Dear colleague,

Your three weakly pumped amplifier sections, coupled to silicon waveguides, can tell us how strongly their bands are inverted. The readings below were made for this exercise and rounded to a tenth of a decibel. The sections differ in length alone. Gain and noise figure refer to the light inside the chip, just before and just after each section.

| Section | Length (mm) | Gain (dB) | Noise figure (dB) |
|---|---|---|---|
| 1 | 0.5 | 3.3 | 5.6 |
| 2 | 1.0 | 6.5 | 6.9 |
| 3 | 1.5 | 9.8 | 7.4 |

Each decibel reading has a standard uncertainty of 0.1 dB, all six errors are independent with zero mean, and the lengths are taken as free of error. The temperature is 300 K. We want the gain coefficient $g$, the inversion factor $n_{\rm sp}$, and the excess of the quasi-Fermi separation over the photon energy.

## From photons to the noise factor

Take one optical mode holding $n$ photons. In a length $dz$ it gains a photon with probability $A(n+1)\,dz$ and loses one with probability $Bn\,dz$. Here $A$ describes emission and $B$ absorption by the same band-to-band transition. There is no other internal loss, and $A$ and $B$ depend neither on $z$ nor on $n$. Define

$$g=A-B>0,\qquad n_{\rm sp}=\frac{A}{A-B},\qquad G=e^{gz}.$$

Averaging the changes of $n$ and $n^2$ gives, for the mean $m$ and the variance $V$,

$$\frac{dm}{dz}=gm+A,\qquad \frac{dV}{dz}=2gV+(A+B)m+A.$$

The input is shot-noise limited, so $m(0)=V(0)=N$. The signal part of the mean is $GN$. The variance has the form $V=Nv+V_0$, with $V_0$ independent of $N$. Since $(A+B)/g=2n_{\rm sp}-1$, the part proportional to $N$ is

$$v=G^2\left[1+(2n_{\rm sp}-1)g\int_0^z e^{-gx}dx\right]=G+2n_{\rm sp}G(G-1).$$

Let the signal-to-noise ratio be the squared signal photon number divided by the photon-number variance, as counted by an ideal detector. It is $N$ at the input and $(GN)^2/(Nv+V_0)$ at the output. Their quotient is the noise factor $F$, which for $N\to\infty$ becomes

$$F=\frac{v}{G^2}=2n_{\rm sp}\,\frac{G-1}{G}+\frac1G .$$

The noise figure is $10\log_{10}F$. At full inversion $B=0$ and $n_{\rm sp}=1$, so $F$ tends to 2 at high gain, or 3.01 dB.

## Inverting the readings

Solving for the inversion factor gives one estimate per section:

$$n_i=\frac{F_iG_i-1}{2(G_i-1)} .$$

The tempting shortcut $n_i\approx F_i/2$ drops the term

$$n_i-\frac{F_i}{2}=\frac{F_i-1}{2(G_i-1)} .$$

For section 1 the shortcut would give 1.82, whereas the full formula gives 2.97. The lower noise figure of the short section is therefore no sign of better inversion.

The errors follow from the differential of $n_i$. With logarithmic changes of the readings,

$$\delta n_i=p_i\,\delta\ln F_i+q_i\,\delta\ln G_i,$$

$$p_i=\frac{F_iG_i}{2(G_i-1)},\qquad q_i=-\frac{G_i(F_i-1)}{2(G_i-1)^2}.$$

A decibel uncertainty $s$ corresponds to $u=s\ln(10)/10$ in the natural logarithm. Because the errors are independent, $\sigma_i=u\sqrt{p_i^2+q_i^2}$.

| Section | $n_i$ | $\sigma_i$ |
|---|---|---|
| 1 | 2.971 | 0.093 |
| 2 | 3.011 | 0.075 |
| 3 | 3.011 | 0.071 |

The uncertainty falls from section to section as the gain rises.

All sections share $A$ and $B$, hence one $n_{\rm sp}$. Minimising $\chi^2=\sum_i(n_i-n)^2/\sigma_i^2$ over $n$ yields

$$\hat n=\frac{\sum_i n_i/\sigma_i^2}{\sum_i 1/\sigma_i^2},\qquad \sigma_{\hat n}=\left(\sum_i\frac1{\sigma_i^2}\right)^{-1/2}.$$

The weights also depend on the readings. Their changes sum to zero, however, so they enter $\delta\hat n$ multiplied by the differences $n_i-\hat n$. That is a product of two errors and drops out at first order.

The result is **$n_{\rm sp}$ = 3.002 ± 0.045**. The minimum of $\chi^2$ is 0.14, below the value 2 expected at first order for three estimates and one fitted parameter. The readings are thus compatible with a common inversion factor.

For the gain coefficient, $\ln G_i=gL_i$ has no intercept, and all $\ln G_i$ have the same uncertainty $u$. Least squares gives

$$\hat g=\frac{\sum_i L_i\ln G_i}{\sum_i L_i^2},\qquad \sigma_{\hat g}=\frac{u}{\sqrt{\sum_i L_i^2}},$$

so **$g$ = 15.03 ± 0.12 cm⁻¹**.

## What the inversion factor says about the bands

Let the upper and lower states of the transition have occupations $f_2$ and $f_1$, each a Fermi function with its own quasi-Fermi level. Emission is proportional to $f_2(1-f_1)$ and absorption to $f_1(1-f_2)$, with the same prefactor. Therefore

$$n_{\rm sp}=\frac{f_2(1-f_1)}{f_2-f_1}=\frac{1}{1-e^{-\Delta/k_BT}},$$

where $\Delta$ is the quasi-Fermi separation minus the photon energy. Inversion and differentiation give

$$\Delta=k_BT\ln\frac{n_{\rm sp}}{n_{\rm sp}-1},\qquad \sigma_\Delta=\frac{k_BT\,\sigma_{\hat n}}{\hat n(\hat n-1)} .$$

Your readings imply **$\Delta$ = 10.48 ± 0.19 meV**. This is less than $k_BT$ = 25.85 meV, which puts a number on "weakly pumped".

## An error that averaging does not remove

Suppose a small input loss has gone unrecorded, with power transmission $e^{-\varepsilon}$ in front of every section. Shot-noise-limited light stays so after loss, but its photon number falls. The gain reading is then $Ge^{-\varepsilon}$ and the noise-factor reading $Fe^{\varepsilon}$. Their product is unchanged, so the error enters through the denominator of $n_i$ alone:

$$\delta n_i=+\frac{n_iG_i}{G_i-1}\,\varepsilon .$$

All three shifts have the same sign. For an unrecorded loss of 0.1 dB, their weighted mean raises the inferred $n_{\rm sp}$ by 0.094. This exceeds the random uncertainty of 0.045, although the loss is no larger than the uncertainty of a single reading. A better determination of the input coupling would therefore address the larger of these two errors.

## What more length would do

If you lengthen the section at the same $A$ and $B$, the noise factor tends to $2n_{\rm sp}$. The fitted value puts this limit at 7.78 ± 0.07 dB, where the uncertainty is $(10/\ln10)\,\sigma_{\hat n}/\hat n$ and covers the random errors. The limit lies 4.77 dB above that of full inversion. Since

$$\frac{\partial F}{\partial G}=\frac{2n_{\rm sp}-1}{G^2}>0,$$

extra length raises the noise figure towards this limit. To lower the limit itself, $n_{\rm sp}$ must fall, which at fixed temperature means a larger $\Delta$.

The noise figure climbs steeply in short sections and then levels off towards its limit, with your three readings close to the fitted curve and still on the rise. Plotted is $10\log_{10}F$ against section length for the fitted $n_{\rm sp}$ = 3.002 and for full inversion, with $g$ held at 15.03 cm⁻¹ in both curves. Full inversion gives the lower curve, which levels off at its own, lower limit.

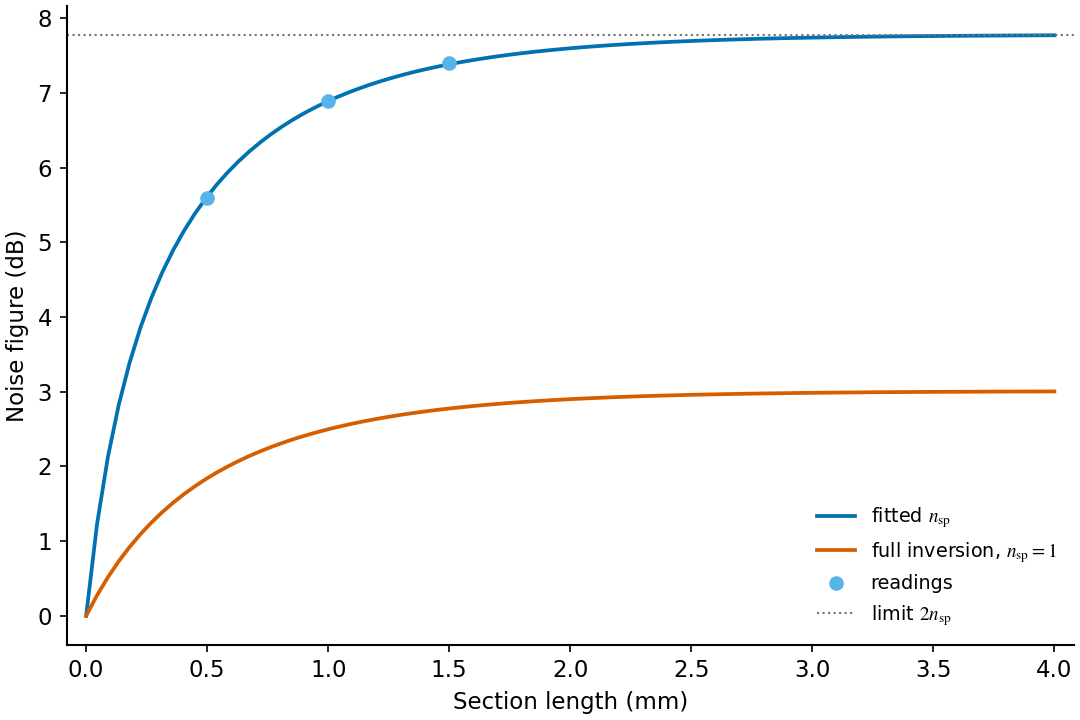

